\section*{1. Premises and dimensionless groups}

An isothermal, incompressible Newtonian melt of kinematic viscosity $\nu$ and mean depth $H$ lies in a flat-floored cylindrical crucible of radius $R$. Floor and wall are no-slip. The top is stress-free, without surface tension or contact with a crystal, and no magnetic field acts. The flow is laminar and axisymmetric, with $z$ measured upward from the floor, against gravity $g$.

The melt rotates rigidly at $\Omega-\Delta\Omega$ until, at $t=0$, the crucible rate steps to $\Omega>0$. The radial, azimuthal and vertical velocities $u,v,w$ refer to the frame rotating at $\Omega$, so initially $v=\omega_0r$ with $\omega_0=-\Delta\Omega$. Define the adjustment time through the relative angular momentum per unit density:
\begin{equation}
\tau=\int_0^\infty\frac{J(t)}{J(0)}\,dt,\qquad J=\int rv\,d^3x .
\end{equation}
For an exponential decay, $\tau$ is the time constant.

The density scales the pressure and drops out. The six quantities $\nu,\Omega,\Delta\Omega,H,R,g$ contain two dimensions and therefore form four groups. With $\delta=\sqrt{\nu/\Omega}$, choose
\begin{equation}
E=\frac{\delta^2}{H^2},\qquad m=\frac{R}{\sqrt{H\delta}},\qquad
F=\frac{4\Omega^2R^2}{gH},\qquad \epsilon=\frac{\Delta\Omega}{\Omega}.
\end{equation}
Then $\Omega\tau$ is a function of these groups. The base limit is $E,F,\epsilon\to0$ and $m\to\infty$. Parts 3 to 6 release one group at a time.

\section*{2. Base limit}

Away from the wall put $u=rU(z,t)$ and $v=rV(z,t)$. Write the radial pressure gradient per unit density, less the centrifugal term of the frame, as $rP(t)$. For $W=U+iV$ the Navier--Stokes and continuity equations become
\begin{equation}\label{ns}
\partial_tW+W^2+w\,\partial_zW+2i\Omega W=-P+\nu\,\partial_z^2W,\qquad \partial_zw=-2U .
\end{equation}
For $\epsilon\to0$ the quadratic terms drop out. For $E\to0$ the interior rotates at a relative rate $\omega(t)$, with $P=2\Omega\omega$. The steady floor layer and its radial volume flux per unit circumference are
\begin{equation}
W=i\omega\left(1-e^{-kz/\delta}\right),\qquad
M=r\int_0^\infty U\,dz=-\tfrac12\delta\omega r,\qquad k=1+i .
\end{equation}
Under a fixed flat top the net radial flux vanishes, so the interior has $u=-M/H$. Its azimuthal equation, $\partial_tv+2\Omega u=0$, gives $\dot\omega=-\Omega\delta\omega/H$. Hence
\begin{equation}\label{ts}
\omega=\omega_0e^{-t/t_s},\qquad
\boxed{t_s=\frac{H}{\sqrt{\nu\Omega}}}
\end{equation}
This time is the geometric mean of $1/\Omega$ and $H^2/\nu$. Since $\Omega t_s=E^{-1/2}\gg1$, treating the layer as steady is consistent.

\section*{3. Ekman number $E$}

Let an overbar denote the integral over $0<t<\infty$. The linearised equation \eqref{ns}, with $W=i\omega_0$ initially, gives $\nu\,\partial_z^2\bar W-2i\Omega\bar W=\bar P-i\omega_0$. With $\bar W=0$ at the floor and $\partial_z\bar W=0$ at the top,
\begin{equation}
\bar W=\frac{i\omega_0-\bar P}{2i\Omega}\left[1-\frac{\cosh q(1-z/H)}{\cosh q}\right],\qquad q=\frac{k}{\sqrt E}.
\end{equation}
The depth average is $(i\omega_0-\bar P)H^2/(\nu K)$, where $K=q^3/(q-\tanh q)$. Zero net radial flux and the definition of $\tau$ require this average to equal $i\omega_0\tau$. Multiply by $K$ and take the imaginary part, noting that $\bar P$ is real:
\begin{equation}
\tau=\frac{H^2}{\nu\,\mathrm{Re}\,K}.
\end{equation}
For large $|q|$, $K=q^2+q+1+\dots$; for small $|q|$, $K=3+6q^2/5-q^4/175+\dots$. Because $q^2=2i/E$ is imaginary,
\begin{equation}
\tau\simeq t_s\left(1-\sqrt E\right)\quad(E\ll1),\qquad
\tau\simeq\frac{H^2}{3\nu}\left(1-\frac{4}{525E^2}\right)\quad(E\gg1).
\end{equation}
The leading terms cross at $E=1/9$, that is, at the depth $H_c=3\delta$. There $\tau/t_s$ equals 0.726.

\section*{4. Side-wall parameter $m$}

Take the flow to be columnar out to the wall, with $M=-\delta v/2$ at each radius. Adding lateral friction to the interior equation gives
\begin{equation}
\partial_tv=-\frac{v}{t_s}+\nu\left(\partial_r^2+\frac1r\partial_r-\frac1{r^2}\right)v,\qquad v(R,t)=0 .
\end{equation}
Integrate over time and use $\nu t_s=H\delta=R^2/m^2$. In terms of the modified Bessel functions $I_n$, the solution regular on the axis is
\begin{equation}
\bar v=\omega_0t_s\left[r-R\,\frac{I_1(mr/R)}{I_1(m)}\right].
\end{equation}
Integration with the weight $r^2$ and the recurrence $I_1-I_3=4I_2/m$ yield
\begin{equation}
\frac{\tau}{t_s}=1-\frac{4I_2(m)}{mI_1(m)}=\frac{I_3(m)}{I_1(m)} .
\end{equation}
The large- and small-argument expansions of $I_n$ give
\begin{equation}
\tau\simeq t_s\left(1-\frac4m\right)\quad(m\gg1),\qquad
\tau\simeq\frac{R^2}{24\nu}\left(1-\frac{m^2}{16}\right)\quad(m\ll1).
\end{equation}
Ekman pumping gives way to side-wall diffusion where the leading terms cross, at $m^2=24$, or at the depth $H_w=R^2/(24\delta)$.

\section*{5. Froude number $F$}

Try a rigid interior rotation, $v=\omega(t)r$, under a deformable top. Radial balance and volume conservation fix the local depth:
\begin{equation}
h=H+\frac{(\Omega+\omega)^2}{2g}\left(r^2-\frac{R^2}{2}\right).
\end{equation}
Let $h_0(r)$ be its value at $\omega=0$, and require $h_0(0)\gg\delta$. To first order in $\omega$, continuity, $\partial_th+r^{-1}\partial_r(rQ)=0$, gives the total radial flux $Q=\Omega\dot\omega r(R^2-r^2)/(4g)$, which vanishes at the wall. The same flux is $h_0u+M$ with $u=-\dot\omega r/(2\Omega)$. Equating the two,
\begin{equation}
\left[h_0(r)+\frac{\Omega^2(R^2-r^2)}{2g}\right]\dot\omega=-\Omega\delta\,\omega .
\end{equation}
The bracket equals $h_0(R)$ at every radius, so the trial form is a solution. The decay stays exponential and is set by the depth at the wall:
\begin{equation}
\tau=\frac{h_0(R)}{\sqrt{\nu\Omega}}=t_s\left(1+\frac{F}{16}\right).
\end{equation}
The two terms are equal at $F=16$, or at the mean depth $H_d=\Omega^2R^2/(4g)$. There $h_0(0)=H-H_d$ vanishes, so the premise of a covered floor excludes larger $F$. At fixed depth the terms scale as $\Omega^{-1/2}$ and $\Omega^{3/2}$, and their sum is least at $F=16/3$.

\section*{6. Step size $\epsilon$}

Put $\mu=\omega/\Omega$, $\zeta=z/\delta$, $W=\Omega(i\mu+Y)$ and $w=\Omega\delta\hat w$. With $P=2\Omega\omega+\omega^2$, the steady form of \eqref{ns} is
\begin{equation}
Y''-2iY=2i\mu Y+Y^2+\hat wY',\qquad \hat w'=-2\,\mathrm{Re}\,Y,
\end{equation}
where primes denote $d/d\zeta$, $Y(0)=-i\mu$, $\hat w(0)=0$ and $Y(\infty)=0$. Expand $Y=\mu Y_1+\mu^2Y_2+\dots$, and $\hat w$ likewise. First order gives $Y_1=-ie^{-k\zeta}$ and $\hat w_1=1-e^{-\zeta}(\cos\zeta+\sin\zeta)$. The second-order source is then $ke^{-k\zeta}-ie^{-2\zeta}$, so
\begin{equation}
Y_2=-\frac{\zeta}{2}e^{-k\zeta}+\frac{1-2i}{10}\left(e^{-2\zeta}-e^{-k\zeta}\right),\qquad
\int_0^\infty\mathrm{Re}\,Y_2\,d\zeta=\frac1{10}.
\end{equation}
Thus $M\simeq-\tfrac12\delta\omega r(1-\mu/5)$. The interior equation $\dot\omega=2(\Omega+\omega)M/(rH)$ becomes $\dot\omega\simeq-(\omega/t_s)(1+4\mu/5)$. This equation governs the rigidly rotating core away from the wall, so define the core adjustment time $\tau_\omega=\int_0^\infty(\omega/\omega_0)\,dt$. Then $\tau_\omega/t_s$ is the average of $1-4\mu/5$ between $\mu=-\epsilon$ and $\mu=0$:
\begin{equation}
\tau_\omega\simeq t_s\left(1+\frac{2\epsilon}{5}\right)\qquad(|\epsilon|\ll1).
\end{equation}

For braking almost to rest, $\epsilon\to-\infty$, the rate $\Omega$ drops out. If the thin layer remains steady with inward flux, dimensional analysis requires $M=-Cr\sqrt{\nu\omega}$, with $C$ a positive number. Then $\dot\omega=-2C\sqrt\nu\,\omega^{3/2}/H$, and the decay is algebraic:
\begin{equation}
\omega=\frac{\omega_0}{(1+t/\tau_\omega)^2},\qquad \tau_\omega=\frac{H}{C\sqrt{\nu\omega_0}}=\frac{t_s}{C\sqrt{|\epsilon|}} .
\end{equation}
The leading terms for small and large steps cross at $|\epsilon|=C^{-2}$.

\section*{7. A nearly empty crucible}

Model the silicon melt late in a pull by the assumed values $\nu$ = 0.3 mm$^2$/s, $H$ = 20 mm and $R$ = 300 mm; the results below belong to this model. Take $g$ = 9.81 m/s$^2$ and a step of 0.5 rpm up to 10 rpm. Then $\Omega$ = 1.05 rad/s, $\delta$ = 0.535 mm, and \eqref{ts} gives $t_s$ = 35.7 s. The diffusive times are longer: $H^2/(3\nu)$ = 444 s and $R^2/(24\nu)$ = 12500 s.

\begin{center}
\begin{tabular}{llll}
Effect & Group & Leading relative change & Crossover depth\\
\hline
Vertical diffusion ($\tau$) & $\sqrt E$ = 0.0268 & $-$2.7\% & $H_c$ = 1.61 mm\\
Side wall ($\tau$) & $m$ = 91.7 & $-$4.4\% & $H_w$ = 7.01 m\\
Free surface ($\tau$) & $F$ = 2.01 & $+$12.6\% & $H_d$ = 2.52 mm\\
Step size ($\tau_\omega$) & $\epsilon$ = 0.050 & $+$2.0\% & none\\
\end{tabular}
\end{center}

In the small-step limit $\epsilon\to0$, adding the three first-order corrections to $\tau$ and dropping their products,
\begin{equation}
\tau\simeq t_s\left(1-\sqrt E-\frac4m+\frac{F}{16}\right),
\end{equation}
which gives 37.7 s. The free surface supplies the largest of the corrections in the table.

As the melt drains, $t_s$ falls in proportion to $H$. The surface term $H_d/H$ grows while the wall term $4\sqrt{H\delta}/R$ shrinks; their magnitudes are equal at $H=[H_dR/(4\sqrt\delta)]^{2/3}$ = 40.5 mm. Since $H_d>H_c$ here, the centre of the floor is uncovered before the mean depth reaches the viscous crossover. In terms of depth, the premises of \eqref{ts} are $\max(\delta,H_d)\ll H\ll R^2/\delta$, together with $|\epsilon|\ll1$.

The first-order sum for $\tau/t_s$ passes through unity at $H$ = 34.5 mm: in a shallower melt the free surface makes the adjustment slower than $t_s$, and in a deeper one the side wall makes it faster. The plot shows this sum and each effect alone against the mean depth, for $\epsilon\to0$ with $\nu$ = 0.3 mm$^2$/s, $R$ = 300 mm and a rate of 10 rpm held fixed. Vertical diffusion offsets the same fraction of the surface term at every depth shown, $\delta/H_d$ = 0.21, so the crossing lies a little below the depth at which the surface and wall terms are equal.

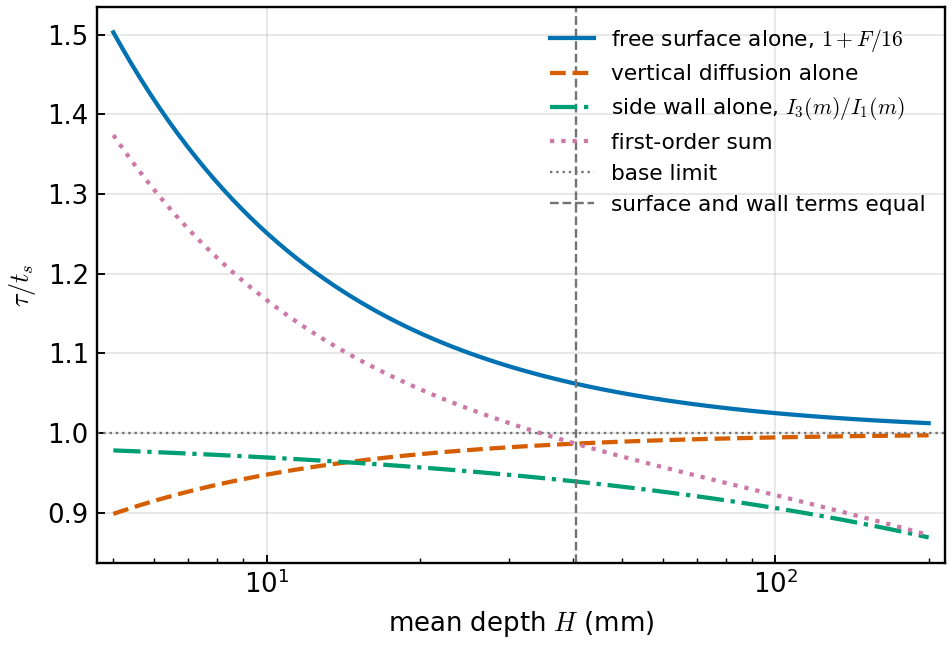

